# Overlap and polarity of the LiH bond from two bond indices

**Data.** I start from a Mayer index $B=0.71$ and a Löwdin-basis Wiberg index $W=0.77$ for the LiH molecule. Both are made for this exercise and rounded to steps of $\Delta=0.01$. I want the charges, the overlap and the orbital mixing ratio, with their uncertainties.

**Model.** I exclude the Li 1s pair as a core and give each atom one real, normalised valence function (1 for Li, 2 for H), with overlap $0<s<1$. Two electrons occupy the normalised orbital $c_1\chi_1+c_2\chi_2$. I assume $0<c_1<c_2$ and define $\lambda=c_1/c_2$. Exchanging the atoms leaves both indices unchanged, so the direction of the polarity is a premise.

**Forward problem.** With density matrix $P=2cc^T$ and overlap matrix $S$, the Mulliken populations are the diagonal elements of $PS$. They sum to 2, so I write $Q_1=1-q_M$ and $Q_2=1+q_M$, where $q_M$ is the charge of Li in elementary charges. Since $PS=2c(Sc)^T$ has rank one, its determinant vanishes:

$$B\equiv(PS)_{12}(PS)_{21}=Q_1Q_2=1-q_M^2 .$$

In the Löwdin basis the coefficients are $v=S^{1/2}c$, and $P'=2vv^T$ also has rank one and trace 2. With the Löwdin charge $q_L=1-P'_{11}$,

$$W\equiv(P'_{12})^2=1-q_L^2 .$$

To connect the charges I set $s=\sin\sigma$ and $v=(\sin\frac\theta2,\cos\frac\theta2)^T$, with both angles between 0 and $\pi/2$. Then $q_L=\cos\theta$ and

$$S^{1/2}=\begin{pmatrix}\cos\frac\sigma2&\sin\frac\sigma2\\ \sin\frac\sigma2&\cos\frac\sigma2\end{pmatrix},\qquad c=\frac1{\cos\sigma}\begin{pmatrix}\sin\frac{\theta-\sigma}2\\ \cos\frac{\theta+\sigma}2\end{pmatrix}.$$

The overlap terms cancel in $Q_2-Q_1$, leaving

$$q_M=c_2^2-c_1^2=\frac{\cos\theta}{\cos\sigma}=\frac{q_L}{\sqrt{1-s^2}} .$$

Hence $W-B=s^2q_M^2$.

**Inversion.** I obtain $q_M=\sqrt{1-B}$, $q_L=\sqrt{1-W}$ and

$$s=\sqrt{\frac{W-B}{1-B}},\qquad \sin\theta=\sqrt W,\qquad \lambda=\frac{\sin\frac{\theta-\sigma}2}{\cos\frac{\theta+\sigma}2}.$$

A positive $c_1$ requires $\sigma<\theta$, or $s^2<W$, which is equivalent to $B>0$. The model therefore has a unique solution for $0<B<W<1$, and my data satisfy this condition.

**Error propagation.** Differentiating the inversion gives

$$dq_M=-\frac{dB}{2q_M},\qquad dq_L=-\frac{dW}{2q_L},\qquad ds=\frac{dW-(1-s^2)\,dB}{2s\,q_M^2},$$

$$d\lambda=\frac{\cos\sigma\,d\theta-\cos\theta\,d\sigma}{1+\cos(\theta+\sigma)},$$

where $d\theta=dW/[2\sqrt{W(1-W)}]$ and $d\sigma=ds/\cos\sigma$. Both angles depend on $W$, so I collect terms before squaring:

$$d\lambda=−0.956\,dW+1.57\,dB .$$

I treat the two rounding errors as independent and uniform, each with standard deviation $u=\Delta/\sqrt{12}=0.0029$. To first order their contributions add in quadrature; for the overlap,

$$u_s=\frac{u\sqrt{1+(1-s^2)^2}}{2s\,q_M^2}.$$

| Model quantity | Value | Standard uncertainty |
|---|---|---|
| $q_M$ | 0.539 | 0.003 |
| $q_L$ | 0.480 | 0.003 |
| $s$ | 0.455 | 0.014 |
| $\lambda$ | 0.411 | 0.005 |

Because $s$ rises with $W$ and falls with $B$, the corners of the rounding intervals bound it without linearisation: $0.419\le s\le 0.487$.

**What the data determine.** The relative uncertainty is 0.50% for $q_M$ and a larger 3.1% for $s$, which rests on the difference $W-B$. At fixed overlap, $u_s$ grows as $q_M^{-2}$ when the polarity decreases. With the inferred overlap, $W-B$ drops below one rounding step for $q_M<\sqrt\Delta/s=0.22$. In the nonpolar limit $B=W=1$ for every overlap, and I cannot recover $s$ from the indices.

How polar must the bond be for the rounded indices to fix the overlap? I plot the corner bounds on $s$ and the first-order range $s\pm u_s$ against $q_M$, with the rounding intervals ($\Delta=0.01$) centred on the indices that the model gives for a fixed $s=0.455$. Both ranges are narrow at my $q_M=0.539$ but widen as the polarity falls, and below $q_M=0.22$ the lower bound is zero, so the indices limit the overlap only from above.

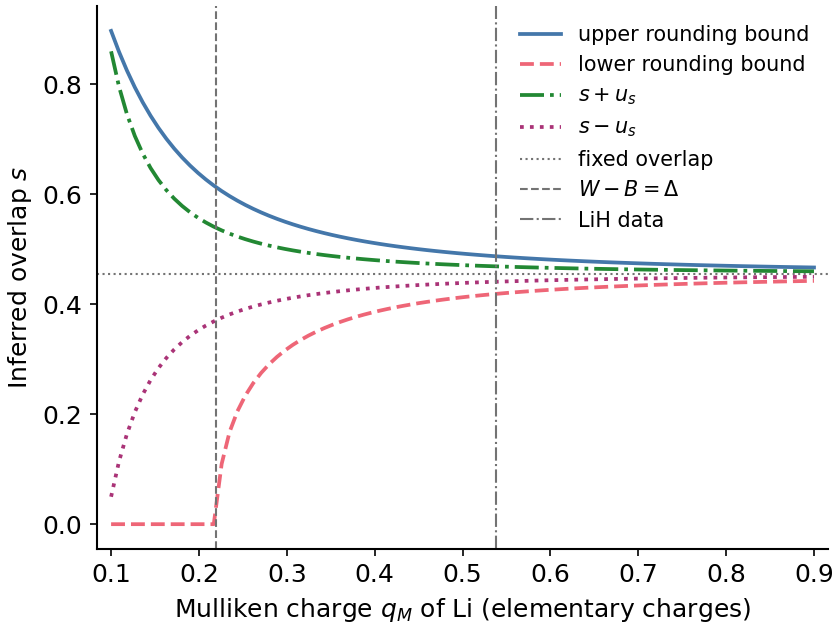

